# Appendix: Stefan's equation for a long imprint protrusion from one pressure mode

## A.1 Statement and premises

A long, flat strip of width $s$ presses a liquid film against a flat substrate. The film has thickness $h(t)$, which falls from $h_0$ to $h_f$. With viscosity $\eta$ and mean pressure $p$ under the strip, the time needed is

$$
t=\frac{\eta s^2}{2p}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right). \tag{A1}
$$

The premises are these:

- The liquid is Newtonian and incompressible, and $\eta$ is constant.
- Strip and substrate are rigid and parallel, and the liquid does not slip on either.
- The strip is so long that the liquid flows across its width and not along its length.
- The film is treated in the lubrication limit $h/s\to0$ without inertia: the pressure is uniform through the thickness, and its gradient balances the viscous shear.
- Pressures are counted from the value at the two strip edges. The mean pressure $p$, which is the load per unit area of the strip, is constant in time.

The coordinate $x$ runs across the strip from $-s/2$ to $s/2$, and $z$ runs from the substrate at $0$ to the strip at $h$. The closing speed is $V=-\mathrm dh/\mathrm dt>0$. The local pressure is written $P(x)$, to keep it apart from its mean $p$.

## A.2 Flow through the gap

The lateral velocity $u$ obeys $\eta\,\partial^2u/\partial z^2=\mathrm dP/\mathrm dx$ with $u=0$ at $z=0$ and $z=h$. Hence

$$
u(z)=-\frac{1}{2\eta}\frac{\mathrm dP}{\mathrm dx}\,z(h-z),
\qquad
q=\int_0^h u\,\mathrm dz=-\frac{h^3}{12\eta}\frac{\mathrm dP}{\mathrm dx}. \tag{A2}
$$

Here $q$ is the volume flow per unit length of strip, counted positive towards larger $x$.

## A.3 The model: one mode, one unknown

The pressure must be even in $x$ and vanish at both edges. The model gives it a single basis function with a single amplitude $P_c$, the pressure at the centre:

$$
P(x)=P_c\,\varphi(x),\qquad \varphi(x)=1-\frac{4x^2}{s^2}. \tag{A3}
$$

One volume balance fixes the amplitude. Take the central half of the strip, $|x|<s/4$. The descending strip displaces the volume $Vs/2$ per unit time and length, and by symmetry half of it leaves through each side. Since $\varphi'(s/4)=-2/s$, equation (A2) gives

$$
\frac{Vs}{4}=\frac{h^3}{12\eta}\,\frac{2P_c}{s}
\quad\Longrightarrow\quad
P_c=\frac{3\eta Vs^2}{2h^3}. \tag{A4}
$$

The mean of $\varphi$ over the strip is $2/3$, so the load condition reads $p=2P_c/3$. Together with (A4) this yields

$$
p=\frac{\eta Vs^2}{h^3},
\qquad
\frac{\mathrm dh}{\mathrm dt}=-\frac{p\,h^3}{\eta s^2}. \tag{A5}
$$

The time dependence also reduces to one step. The variable $y=1/h^2$ obeys

$$
\frac{\mathrm dy}{\mathrm dt}=-\frac{2}{h^3}\frac{\mathrm dh}{\mathrm dt}=\frac{2p}{\eta s^2}. \tag{A6}
$$

The right-hand side is constant, so $y$ grows linearly, and a single step from $1/h_0^2$ to $1/h_f^2$ gives (A1). Solved for the thickness, the same line reads

$$
h(t)=\frac{h_0}{\sqrt{1+2p\,h_0^2\,t/(\eta s^2)}}. \tag{A7}
$$

## A.4 Comparison with the continuum

The continuum problem demands a volume balance for every central region $|x|<a$ with $0<a\le s/2$, not just for $a=s/4$. The requirement is $q(a)=Va$. Inserting this in (A2) and integrating inwards from the edge, where $P=0$, gives

$$
P(x)=\int_x^{s/2}\frac{12\eta V a}{h^3}\,\mathrm da
=\frac{6\eta V}{h^3}\left(\frac{s^2}{4}-x^2\right). \tag{A8}
$$

This is $P_c\,\varphi(x)$ with the amplitude (A4). The single mode therefore solves the continuum problem under the stated premises, and (A5) and (A1) carry no discretisation error.

The shape of the mode matters. Replace $\varphi$ by the triangular function $1-2|x|/s$. Its slope at $s/4$ is again $-2/s$, so the balance over the central half returns the same $P_c$. Its mean, however, is $1/2$ instead of $2/3$. The mean pressure becomes $3\eta Vs^2/(4h^3)$, and the predicted time is $3/4$ of (A1). The triangular pressure drives the same flow $Vs/4$ through every section with $0<x<s/2$, whereas volume conservation requires $Vx$. The two agree at $x=s/4$ and nowhere else in that range.

## A.5 Numbers

The model system is a polymer melt standing in for a PMMA film at 180 °C under a silicon line 10 µm wide. The line is taken as rigid. The melt has an assumed viscosity of 10000 Pa s, so the speeds and times below belong to the model melt and not to PMMA. The mean pressure is 5 MPa, and the film is to thin from 300 nm to 50 nm. The initial ratio $h_0/s$ is 0.0300.

The first column of results uses the closed forms of section A.3. The second integrates the continuum balance numerically, first over the width and then over the thickness.

| Quantity | One mode | Continuum, integrated |
|---|---:|---:|
| Centre pressure $P_c$ (MPa) | 7.500 | 7.500 |
| Closing speed at $h_0$ (nm/s) | 135.0 | 135.0 |
| Closing speed at $h_f$ (nm/s) | 0.6250 | 0.6250 |
| Imprint time $t$ (s) | 38.89 | 38.89 |

The triangular pressure would give 29.2 s for the same task.

The cubic dependence of the speed on $h$ places most of the time at the end. Thinning from 300 nm to 100 nm takes 8.89 s, and the remaining step to 50 nm takes 30 s. For a very thick initial film, $1/h_0^2\to0$, equation (A1) tends to the upper bound

$$
t_{\max}=\frac{\eta s^2}{2p\,h_f^2}, \tag{A9}
$$

which is 40 s here. At fixed $p$, $\eta$, $h_0$ and $h_f$, a line twice as wide needs four times as long, because the displaced volume and the flow path both grow in proportion to $s$.

Equation (A7), the linear growth of $1/h^2$ solved for the thickness, is plotted for the model melt with $\eta$ = 10000 Pa s, $p$ = 5 MPa, $s$ = 10 µm and $h_0$ = 300 nm. The curve falls steeply to the intermediate thickness of 100 nm, then flattens and takes most of the imprint time to reach $h_f$ = 50 nm.

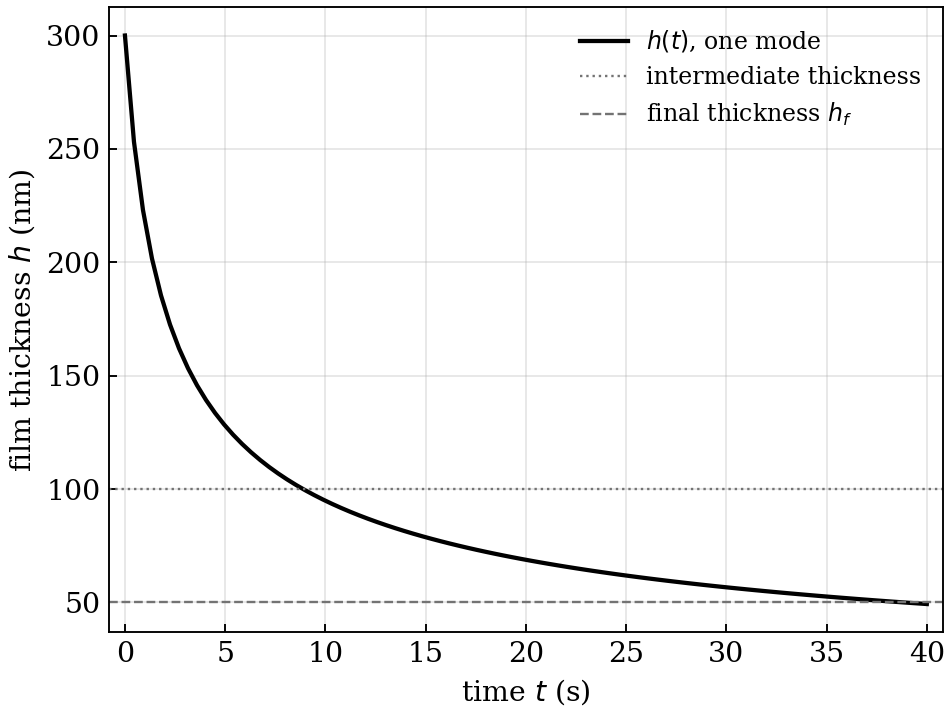

